# Pressure that takes out the central bow of a wafer

A thin circular wafer of radius $R$ rests on its rim, and its centre stands a height $b$ above the plane of the rim. The uniform pressure that brings the centre down to that plane is

$$p=\frac{64\,D\,(1+\nu)\,b}{(5+\nu)\,R^4},$$

where $D$ is the bending stiffness and $\nu$ the in-plane Poisson ratio. This page derives the formula twice, by balance of moments and by minimum energy, and applies it to a silicon wafer bowed by a tungsten film.

## Setting and conventions

The wafer lies with its tungsten film facing down. The film is assumed to be in uniform tension, so it shortens the lower face and the centre stands high. The unloaded mid-surface has the height

$$z_0(r)=b\left(1-\frac{r^2}{R^2}\right).$$

- $p$ is the net downward load per area, with the wafer's weight included. $b$ is the bow without any such load.
- $w(r)$ is the downward displacement caused by $p$. Primes are derivatives with respect to $r$.
- The rim is held at fixed height, $w(R)=0$, and is free to tilt and to slide radially.
- The wafer is a linear, thin plate of uniform thickness $h$. Shear deformation, stretching of the mid-surface and the stiffness of the film are left out.
- The plate is isotropic in its plane. The load and the support are axisymmetric, and the linear problem has one solution, so $w$ depends on $r$ alone.

The central bow is cancelled when $w(0)=b$. Both routes therefore seek $w(0)$ as a function of $p$.

## Route 1: balance of forces and moments

Let $M_r$ and $M_\theta$ be the radial and circumferential bending moments per length caused by $p$, positive when they put the lower face in tension:

$$M_r=-D\left(w''+\nu\frac{w'}{r}\right),\qquad M_\theta=-D\left(\frac{w'}{r}+\nu w''\right).$$

**Force.** The disc inside radius $r$ carries the load $\pi r^2p$. Its edge, of length $2\pi r$, must supply a shear force per length of $pr/2$.

**Moment.** The balance for a small sector element is

$$\frac{d(rM_r)}{dr}-M_\theta=-\frac{pr^2}{2}.$$

Inserting the moments and dividing by $-Dr$, the terms in $\nu$ cancel:

$$\frac{d}{dr}\left[\frac1r\frac{d(rw')}{dr}\right]=\frac{pr}{2D}.$$

**Integration.** One integration gives

$$\frac1r\frac{d(rw')}{dr}=\frac{pr^2}{4D}+C.$$

Multiply by $r$ and integrate again. The slope is finite at the centre, so no further constant appears:

$$w'=\frac{pr^3}{16D}+\frac{Cr}{2}.$$

**Edge.** The rim is free to tilt, so $M_r(R)=0$:

$$\frac{(3+\nu)pR^2}{16D}+\frac{(1+\nu)C}{2}=0
\quad\Rightarrow\quad
C=-\frac{(3+\nu)pR^2}{8(1+\nu)D}.$$

**Centre.** Since $w(R)=0$,

$$w(0)=-\int_0^R w'\,dr=-\frac{pR^4}{64D}-\frac{CR^2}{4}
=\frac{pR^4}{64D}\left[\frac{2(3+\nu)}{1+\nu}-1\right]
=\frac{(5+\nu)\,pR^4}{64(1+\nu)D}.$$

Setting $w(0)=b$ and solving for $p$ gives the result.

## Route 2: minimum of the potential energy

This route uses neither the moment balance nor the condition $M_r(R)=0$. It starts from the bending energy

$$U=\pi D\int_0^R\left[w''^2+\left(\frac{w'}{r}\right)^2+2\nu\frac{w''w'}{r}\right]r\,dr.$$

Completing the square and using $2w''w'=(w'^2)'$ with $w'(0)=0$,

$$U=\pi D\left[\int_0^R\left(w''+\frac{w'}{r}\right)^2r\,dr-(1-\nu)\,w'(R)^2\right].$$

**Trial functions.** Write

$$w=\sum_{k\ge1}a_k\left(1-s^{2k}\right),\qquad s=\frac rR.$$

Each term vanishes at the rim. Then

$$w''+\frac{w'}r=-\frac{4}{R^2}\sum_k k^2a_ks^{2k-2},\qquad w'(R)=-\frac2R\sum_k k\,a_k,$$

and the potential energy, bending energy minus work of the load, is

$$\Pi=\frac{\pi D}{R^2}\sum_{j,k}a_ja_k\left[\frac{8j^2k^2}{j+k-1}-4(1-\nu)jk\right]-\pi pR^2\sum_k\frac{k}{k+1}a_k.$$

**Stationary point.** Setting $\partial\Pi/\partial a_k=0$ and dividing by $2\pi Dk/R^2$ gives, for every $k\ge1$,

$$\sum_j a_j\left[\frac{8j^2k}{j+k-1}-4(1-\nu)j\right]=\frac{pR^4}{2D(k+1)}.$$

Try $a_1$ and $a_2$ alone. With $k/(k+1)=1-1/(k+1)$ the condition becomes

$$4(1+\nu)a_1+8(3+\nu)a_2-\frac{32a_2}{k+1}=\frac{pR^4}{2D}\,\frac1{k+1}.$$

It holds for all $k$ if the constant part and the part in $1/(k+1)$ match separately:

$$a_2=-\frac{pR^4}{64D},\qquad a_1=-\frac{2(3+\nu)}{1+\nu}\,a_2.$$

**Why this is the minimum.** Even polynomials that vanish at the rim are dense, in the energy norm, among the axisymmetric deflections of finite energy that vanish there. The point is thus stationary against all of these. For $D>0$ and $-1<\nu<1$ the bending energy is positive definite, so the stationary point is the minimum.

**Centre.** At $s=0$,

$$w(0)=a_1+a_2=\frac{pR^4}{64D}\left[\frac{2(3+\nu)}{1+\nu}-1\right]=\frac{(5+\nu)\,pR^4}{64(1+\nu)D},$$

and $w(0)=b$ again gives the result.

## What remains after the centre is down

At this pressure the coefficients give the remaining height

$$z_0-w=b\,\frac{1+\nu}{5+\nu}\,s^2\left(1-s^2\right).$$

It is zero at the centre and at the rim and positive between them. Its largest value, $b(1+\nu)/[4(5+\nu)]$, lies at $s=1/\sqrt2$. The pressure cancels the central bow, but it does not make the wafer flat.

At a fraction $f<1$ of the pressure the height is $(1-f)z_0+f(z_0-w)$, with $w$ taken at full pressure. This is positive everywhere inside the rim. On a rigid flat support the centre is therefore the first interior point to touch, and it touches at the pressure $p$.

The unloaded wafer is compared with the same wafer at half and at full pressure $p$: its height above the rim plane, in units of $b$, is plotted against $r/R$ for $\nu$ = 0.161, the value found below for silicon. At half the pressure the centre is still the highest point. At full pressure it lies in the rim plane, and a ring-shaped rise of at most 5.6 % of $b$ remains around it.

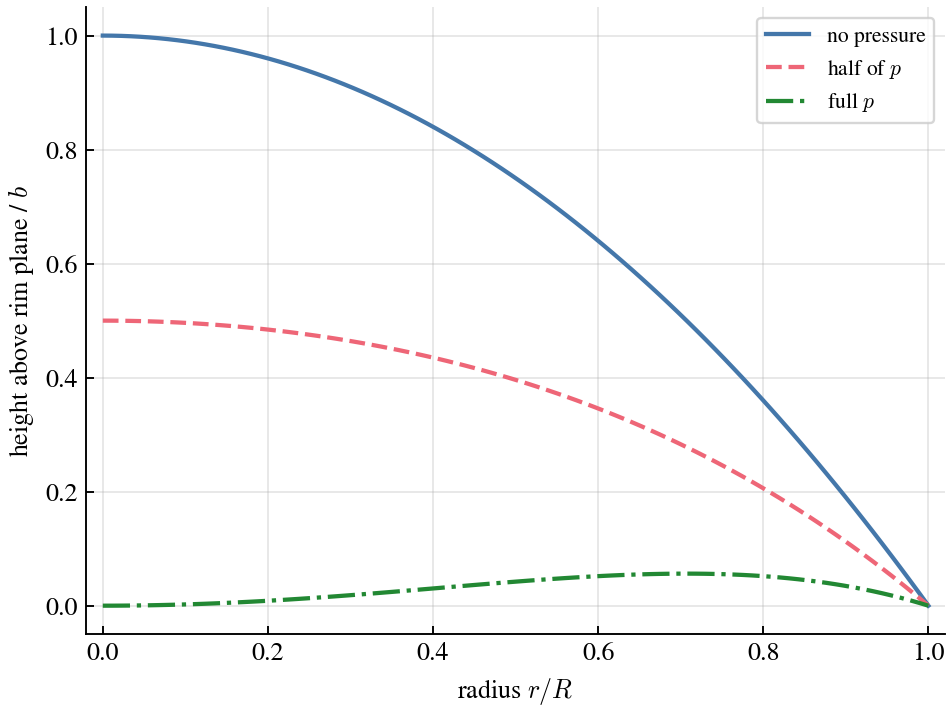

## Numbers for the silicon wafer

Take a (001) wafer of diameter 200 mm, with an assumed thickness of 0.725 mm and a given bow of 0.05 mm. The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa.

With no stress normal to the face, the in-plane stiffnesses are

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\quad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},\quad Q_{66}=C_{44}.$$

Silicon is cubic, so the isotropic plate is a model. Its constants come from averaging the bending energy of radial and circumferential curvatures over all in-plane directions:

$$A=\frac{3Q_{11}+Q_{12}+2Q_{66}}4,\quad B=\frac{Q_{11}+3Q_{12}-2Q_{66}}4,\quad D=\frac{Ah^3}{12},\quad \nu=\frac BA.$$

| Quantity | Value |
|---|---|
| Poisson ratio $\nu$ | 0.161 |
| Bending stiffness $D$ | 4.93 N m |
| Pressure $p$ | 35.5 Pa |
| Largest remaining height | 2810 nm |
| Share of an assumed polishing pressure of 20 kPa | 0.177 % |

In this model the pressure that cancels the bow is less than one hundredth of the polishing pressure.

The film force gives the same pressure. A film tension $N$ per length acts at a distance $h/2$ from the mid-surface and balances the moment of the unloaded curvature $2b/R^2$:

$$\frac{Nh}{2}=D(1+\nu)\frac{2b}{R^2}
\quad\Rightarrow\quad
p=\frac{16\,Nh}{(5+\nu)R^2}.$$

Here $N$ = 158 N/m. For a fixed film force, thickness, radius and Poisson ratio, the pressure does not depend on $D$: a wafer of stiffer material bows less in the proportion in which it resists flattening.

## What each route assumes

**Both routes** use the plate model, the rim support and the uniform load stated at the start. Leaving out mid-surface stretching requires $b\ll h$; here $b/h$ = 0.0690. The formula for $p$ needs the central height $b$ alone, while the remaining height also needs the parabolic shape $z_0$.

**Route 1** assumes local equilibrium, the moment–curvature law with the same $D$ and $\nu$ in every direction, a finite slope at the centre and a moment-free rim.

**Route 2** assumes a bending energy that is quadratic and positive definite, and a load whose work is $p$ times the displaced volume. The rim height is imposed; the moment-free rim follows from the minimum. For the cubic plate itself, the averaged constants give the exact energy of any axisymmetric deflection. There, Route 2 yields the deflection of lowest potential energy within the axisymmetric family.